# Average outgoing quality limit of the zero-acceptance rectifying plan

## The plan and the result

A lot consists of $N$ GaN LED dies. Each die is good or defective, where defective means that its optical output lies outside the specification. The dies enter the model through this two-valued state and through no other property. The plan has a sample size $n$, with $1\le n<N$, and the acceptance number $c=0$, which is the largest number of defective dies allowed in the sample of an accepted lot.

1. Draw $n$ dies from the lot without replacement and test them optically.
2. If the sample contains no defective die, accept the lot. The other $N-n$ dies ship untested.
3. Otherwise reject the lot and screen it by testing each of the other $N-n$ dies.
4. Replace every defective die that was found by a good one, and ship the lot.

We work under four premises.

- **P1, error-free test.** The optical test reports the true state of each die tested and does not change that state.
- **P2, rectification.** Rejected lots are screened in full and the replacement dies are good, so every lot ships with $N$ dies.
- **P3, incoming dies.** Each die is defective with the same probability $p$, independently of the others.
- **P4, random sample.** All subsets of $n$ dies are equally likely to be drawn, whatever the states of the dies.

Let $Y$ be the number of defective dies in a lot as shipped. The **average outgoing quality** (AOQ) and the **average outgoing quality limit** (AOQL) are defined by

$$
\mathrm{AOQ}(p)=\frac{\mathrm E[Y]}{N},\qquad \mathrm{AOQL}=\max_{0\le p\le 1}\mathrm{AOQ}(p).
$$

The expectation $\mathrm E$ runs over accepted and rejected lots together. For a stream of independent, identically distributed lots, the law of large numbers makes the AOQ the long-run fraction of defective dies among all dies shipped.

With the sampling fraction $f=n/N$, the result to be derived is

$$
\mathrm{AOQ}(p)=(1-f)\,p\,(1-p)^n, \tag{1}
$$

with its maximum at $p^*$ given by

$$
p^*=\frac{1}{n+1},\qquad \mathrm{AOQL}=(1-f)\,\frac{n^n}{(n+1)^{n+1}}. \tag{2}
$$

Route A follows individual dies and finds the maximum by differentiation. Route B counts samples and lots and finds the maximum from an inequality. Neither route uses a step of the other.

## Route A: indicator variables and calculus

### A1. The outgoing count as a function of the die states

Number the dies $1,\dots,N$, and set $X_i=1$ if die $i$ is defective and $X_i=0$ if it is good. Hold fixed the set $S$ of sampled positions. Since $S$ is chosen independently of the die states, fixing it leaves the joint distribution of the $X_i$ unchanged.

By P1 the lot is accepted when every sampled die is good. The indicator of acceptance is therefore

$$
A=\prod_{j\in S}(1-X_j),
$$

which equals 1 for a clean sample and 0 as soon as one sampled die is defective.

A sampled position ships a good die, because the die there was either good or replaced. An unsampled position ships a defective die when two things happen together: the die is defective, and the lot is accepted and thus escapes screening. Summing over the unsampled positions gives

$$
Y=A\sum_{i\notin S}X_i. \tag{3}
$$

Equation (3) holds lot by lot, and no probability has entered it yet.

### A2. The expectation

The factor $A$ depends on the dies inside $S$, and the sum depends on the dies outside $S$. These two sets are disjoint, so by P3 the two factors are independent and the expectation of their product is the product of their expectations.

The $n$ factors within $A$ are also independent, each with mean $1-p$. The probability of acceptance is thus

$$
P_a=\mathrm E[A]=(1-p)^n. \tag{4}
$$

The sum has $N-n$ terms, each with mean $p$. Hence

$$
\mathrm E[Y]=(N-n)\,p\,(1-p)^n.
$$

This value is the same for every set $S$ of size $n$, so averaging over the choice of $S$ does not alter it. Division by $N$ gives Eq. (1). Its three factors are the fraction of dies outside the sample, the probability that such a die is defective, and the probability that its lot is accepted.

### A3. The maximum

The factor $1-f$ is positive and independent of $p$, so we maximise $g(p)=p(1-p)^n$. The product rule gives

$$
g'(p)=(1-p)^n-np\,(1-p)^{n-1}=(1-p)^{n-1}\,\bigl[1-(n+1)p\bigr]. \tag{5}
$$

For $0<p<1$ the factor $(1-p)^{n-1}$ is positive, and $g'$ has the sign of the square bracket. The bracket is positive below $p=1/(n+1)$ and negative above it. The function $g$ therefore rises from $g(0)=0$ to a single maximum and then falls to $g(1)=0$. At the maximum $1-p^*=n/(n+1)$, so

$$
g(p^*)=\frac{1}{n+1}\left(\frac{n}{n+1}\right)^{n}=\frac{n^n}{(n+1)^{n+1}}.
$$

Multiplication by $1-f$ gives Eq. (2).

## Route B: counting and the inequality of the means

### B1. A lot with a known number of defective dies

Let $D$ be the number of defective dies in the incoming lot, and consider first a lot with $D=d$. We use the convention that $\binom{a}{b}=0$ for integers $b>a\ge 0$.

There are $\binom{N}{n}$ possible samples, all equally likely by P4. The clean ones are those drawn entirely from the $N-d$ good dies, and there are $\binom{N-d}{n}$ of them. The lot is accepted with probability

$$
a_d=\frac{\binom{N-d}{n}}{\binom{N}{n}}. \tag{6}
$$

An accepted lot still contains all $d$ defective dies, since none was in the sample. A rejected lot contains none after rectification, by P1 and P2. The mean outgoing fraction for lots with $d$ defective dies is then

$$
q_d=\frac{d}{N}\,a_d. \tag{7}
$$

It vanishes for $d=0$, where there is nothing to escape, and for $d>N-n$, where no clean sample exists. If lots arrive with $D=d$ with probability $w_d$, the law of total expectation gives

$$
\mathrm{AOQ}=\sum_{d=0}^{N}w_d\,q_d. \tag{8}
$$

### B2. The sum over lots

Under P3, each particular arrangement of $d$ defective dies has probability $p^d(1-p)^{N-d}$, and there are $\binom Nd$ arrangements. Thus

$$
w_d=\binom Nd\,p^d(1-p)^{N-d}. \tag{9}
$$

To carry out the sum, count the pairs of disjoint subsets of the lot in which the first subset has $d$ dies and the second has $n$. Choosing the subset of size $d$ first, or the subset of size $n$ first, must give the same count:

$$
\binom Nd\binom{N-d}{n}=\binom Nn\binom{N-n}{d}. \tag{10}
$$

Insert Eqs. (6), (7) and (9) into Eq. (8) and apply Eq. (10). The coefficient $\binom Nn$ cancels, and with $M=N-n$ we are left with

$$
\mathrm{AOQ}=\frac1N\sum_{d=1}^{M}d\binom Md\,p^d(1-p)^{N-d}.
$$

Next count the subsets of size $d$ of $M$ dies in which one member is marked. Choosing the subset first or the marked member first gives $d\binom Md=M\binom{M-1}{d-1}$. Put $k=d-1$, so that $N-d=n+(M-1-k)$. Then

$$
\mathrm{AOQ}=\frac MN\,p\,(1-p)^n\sum_{k=0}^{M-1}\binom{M-1}{k}p^k(1-p)^{M-1-k}.
$$

By the binomial theorem the remaining sum is $[p+(1-p)]^{M-1}=1$. Since $M/N=1-f$, this is Eq. (1).

### B3. The maximum without a derivative

The inequality of arithmetic and geometric means states that the product of $m$ non-negative numbers is at most the $m$-th power of their arithmetic mean, with equality if and only if the numbers are all equal.

Apply it to $n+1$ numbers: one equal to $np$, and $n$ equal to $1-p$. The weight $n$ on the first number makes their sum independent of $p$:

$$
np+n(1-p)=n.
$$

Their mean is $n/(n+1)$, and the inequality reads

$$
np\,(1-p)^n\le\left(\frac{n}{n+1}\right)^{n+1}.
$$

Multiplying by $(1-f)/n$ gives

$$
\mathrm{AOQ}(p)\le(1-f)\,\frac{n^n}{(n+1)^{n+1}}\qquad\text{for }0\le p\le1.
$$

Equality requires $np=1-p$, that is $p=1/(n+1)$. This value lies in the allowed interval, so the bound is attained and is the maximum. This is Eq. (2).

### B4. A case small enough to follow by hand

Take $N=4$ and $n=2$, so that there are six samples. A lot with one defective die has three clean samples, and a lot with two has one. Equation (7) gives $q_1=1/8$ and $q_2=1/12$, and the other $q_d$ vanish. Equation (8) becomes

$$
\mathrm{AOQ}=\tfrac18\cdot4p(1-p)^3+\tfrac1{12}\cdot6p^2(1-p)^2=\tfrac12\,p\,(1-p)^2,
$$

which peaks at $p=1/3$ with the value $2/27$.

## The large-sample form

Equation (2) can be written in two ways:

$$
\mathrm{AOQL}=\frac{1-f}{(n+1)\,(1+1/n)^{n}}=\frac{1-f}{n\,(1+1/n)^{n+1}}.
$$

The integral of $1/t$ from $n$ to $n+1$ equals $\ln(1+1/n)$ and lies strictly between $1/(n+1)$ and $1/n$. It follows that $(1+1/n)^n<e<(1+1/n)^{n+1}$, where $e$ is the base of the natural logarithm. Using the left inequality in the first form and the right inequality in the second gives, for every $n\ge1$,

$$
\frac{1-f}{e\,(n+1)}<\mathrm{AOQL}<\frac{1-f}{e\,n}. \tag{11}
$$

The ratio $\rho$ of the upper bound to the AOQL therefore lies between $1$ and $1+1/n$. The series of the logarithm gives its size for large $n$:

$$
\ln\rho=(n+1)\ln\!\left(1+\frac1n\right)-1=\frac1{2n}-\frac1{6n^2}+O(n^{-3}).
$$

Thus $\mathrm{AOQL}\approx(1-f)/(en)$, and this form overstates the limit by a relative amount $1/(2n)$ to leading order.

## Worked example: a model lot of LED dies

Take lots of $N$ = 2000 dies and a sample of $n$ = 200. Equation (2) puts the peak at an incoming defective fraction of 0.4975 % and gives an AOQL of 0.1651 %. The bounds of Eq. (11) are 0.1647 % and 0.1655 %, and the upper one exceeds the AOQL by 0.25 % of its value.

The sample is tested in every lot and the remainder with probability $1-P_a$. Not counting replacements, the mean number of dies tested per lot is

$$
T=n+(N-n)(1-P_a).
$$

Since $1-T/N=(1-f)P_a$, Eq. (1) is equivalent to $\mathrm{AOQ}=p\,(1-T/N)$: the incoming fraction times the mean share of dies left untested. The table evaluates these quantities at the peak and at four assumed incoming levels of the model.

| Incoming $p$ (%) | Acceptance probability $P_a$ | Dies tested $T$ | AOQ (%) |
|---|---|---|---|
| 0.1 | 0.819 | 526 | 0.0737 |
| 0.25 | 0.606 | 909 | 0.136 |
| 0.498 (peak) | 0.369 | 1336 | 0.165 |
| 1 | 0.134 | 1759 | 0.121 |
| 2 | 0.0176 | 1968 | 0.0317 |

The last row has a lower AOQ than the first, although its incoming fraction is higher, because more of its dies are tested.

The AOQL limits the average over all lots. By the independence used in step A2, acceptance leaves the distribution of the unsampled dies unchanged, so accepted lots have a mean defective fraction $(1-f)p$. At the peak this is 0.448 %, above the AOQL. The average comes down to the AOQL because the screened lots contribute no defective dies.

To size a plan for a target limit $L$, require the upper bound in Eq. (11) to be at most $L$. This reads $1/n-1/N\le eL$, so a sufficient condition is

$$
n\ge\frac{N}{1+eNL}. \tag{12}
$$

For a target of 0.1 % and the same lot size, the smallest integer satisfying Eq. (12) is 311. Equation (2) gives 0.09973 % for that sample size and 0.1001 % for one die fewer. Both $1-f$ and $(1-p)^n$ fall as $n$ grows, so the AOQL falls too, and no smaller sample meets this target.

The example plan with $n$ = 200 is compared in the figure with the plan sized for the target, $n$ = 311, by plotting Eq. (1) against $p$ for lots of $N$ = 2000 dies. Both curves rise while most lots are accepted and fall once screening takes over. The example plan reaches its AOQL of 0.1651 % at $p^*$ = 0.4975 %, whereas the larger sample peaks at a lower $p$ and just below the target of 0.1 %.

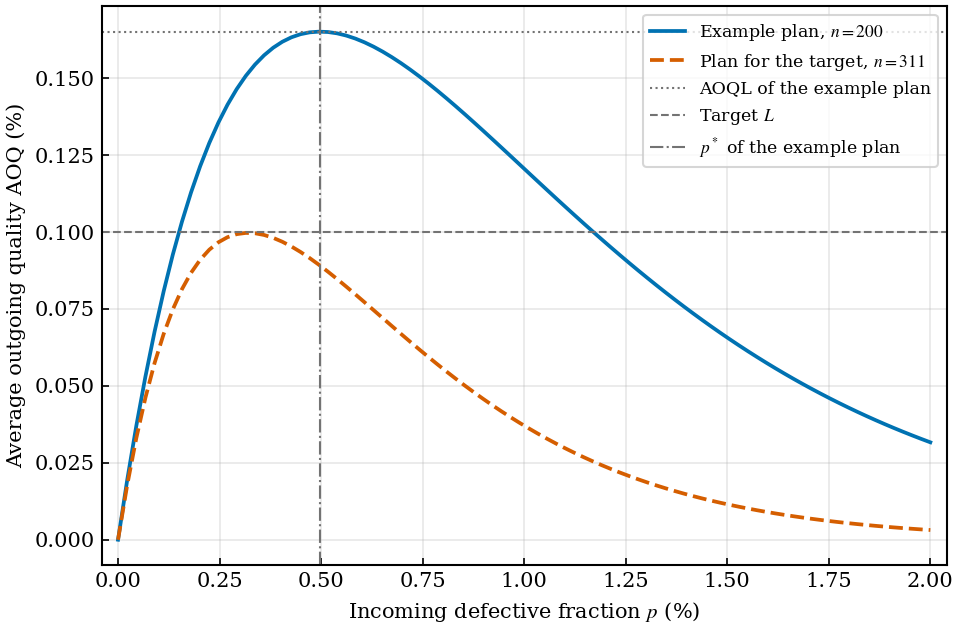

## What each route assumes

Both routes reach Eq. (2) under P1 to P4, but they use different parts of P3 and P4.

| Ingredient | Route A | Route B |
|---|---|---|
| Test and rectification | P1 and P2, in Eq. (3) | P1 and P2, in Eq. (7) |
| Incoming dies | Independent states with a common $p$ | A binomial count $D$, with any placement of the defective dies |
| Sample | Any $n$ positions chosen independently of the states | All subsets of size $n$ equally likely |
| Maximisation | Sign of the derivative, Eq. (5) | Inequality of the means for $n+1$ numbers |

### Route A puts the randomness in the dies

Route A holds for each fixed $S$. Under P3, testing the same $n$ positions in every lot therefore gives Eqs. (1) and (2) as well.

This freedom rests on the common value of $p$. If the dies are independent but position $i$ has its own probability $p_i$, the expectation of Eq. (3) for a fixed $S$ gives

$$
\mathrm{AOQ}=\frac1N\Bigl(\sum_{i\notin S}p_i\Bigr)\prod_{j\in S}(1-p_j).
$$

Suppose that the sampled positions have $p_j=0$ and all others have $p_i=p$. Every lot is then accepted and the AOQ is $(1-f)p$, which exceeds the limit of Eq. (2) once $p>n^n/(n+1)^{n+1}$.

Route A does extend to a process whose $p$ varies from lot to lot, provided that the dies within a lot are independent given its $p$. Equation (1) then holds for each value of $p$, and the overall AOQ is $(1-f)\,\mathrm E[g(p)]$. An average of $g$ cannot exceed its maximum, so the AOQL of Eq. (2) remains an upper bound for any distribution of $p$.

### Route B puts the randomness in the sample

Equations (6) to (8) make no assumption about how the defective dies arise or where they sit. With a random sample, clustering within a lot affects the AOQ through the distribution $w_d$ alone. The binomial form of $w_d$ first enters at Eq. (9).

Dropping Eq. (9) gives a limit valid for arbitrary $w_d$. Equation (8) is a weighted mean of the $q_d$, so it is at most the largest of them, and it reaches that value when every lot has the corresponding count. For $1\le d\le N-n$, Eqs. (6) and (7) give

$$
\frac{q_{d+1}}{q_d}=\frac{(d+1)(N-d-n)}{d\,(N-d)}.
$$

The numerator minus the denominator is $N+1-(n+1)(d+1)$. The sequence therefore does not fall while $d+1\le(N+1)/(n+1)$, and it falls beyond that point until it reaches zero. Its largest value is

$$
q_{\max}=\frac{d^*}{N}\,\frac{\binom{N-d^*}{n}}{\binom Nn},\qquad d^*=\left\lfloor\frac{N+1}{n+1}\right\rfloor, \tag{13}
$$

where $\lfloor\cdot\rfloor$ denotes the integer part.

The binomial weights at $p^*$ give a positive weight to $q_0=0$, so $q_{\max}$ is strictly larger than the AOQL of Eq. (2). In the worked example $d^*$ = 9 and $q_{\max}$ = 0.1740 %, compared with 0.1651 %. Equation (2) is thus the limit for binomial lots and their mixtures, and Eq. (13) is the limit over all distributions of the defective count.

### Both routes assume replacement

Suppose that the defective dies found are removed and not replaced. The number $Y$ is unchanged, but the shipped lot now consists of the original good dies, $N(1-p)$ on average, plus the $Y$ escapes. For $p<1$ the long-run defective fraction among shipped dies is the ratio of the two means:

$$
\frac{\mathrm E[Y]}{N(1-p)+\mathrm E[Y]}=\frac{u}{1+u},\qquad u=(1-f)\,p\,(1-p)^{n-1}.
$$

The ratio increases with $u$. For $n\ge2$, step A3 with $n-1$ in place of $n$ puts the maximum at $p=1/n$, where $u=(1-f)(n-1)^{n-1}/n^n$. For the example plan the limit becomes 0.1657 %.

### Both routes assume an error-free test

Keep P2 to P4, but let the test detect each defective die independently with probability $\eta$. Assume that it passes every good die and that no die is tested twice. A sampled die is then flagged with probability $\eta p$, so $P_a=(1-\eta p)^n$.

A sampled position ships a defective die with probability $(1-\eta)p$. An unsampled position does so with probability $p\,[P_a+(1-P_a)(1-\eta)]=(1-\eta)p+\eta pP_a$. Weighting the two by $f$ and $1-f$ gives

$$
\mathrm{AOQ}_\eta(p)=(1-\eta)\,p+(1-f)\,\eta p\,(1-\eta p)^n. \tag{14}
$$

The second term is Eq. (1) evaluated at $\eta p$ and is bounded by the AOQL. The first term counts the dies that the test would miss, and it grows in proportion to $p$ whatever the sample size. For an assumed $\eta$ = 0.95 and an assumed incoming level of 10 %, the example plan ships a defective fraction of 0.500 %, which is 3.0 times the limit that Eq. (2) gives under P1.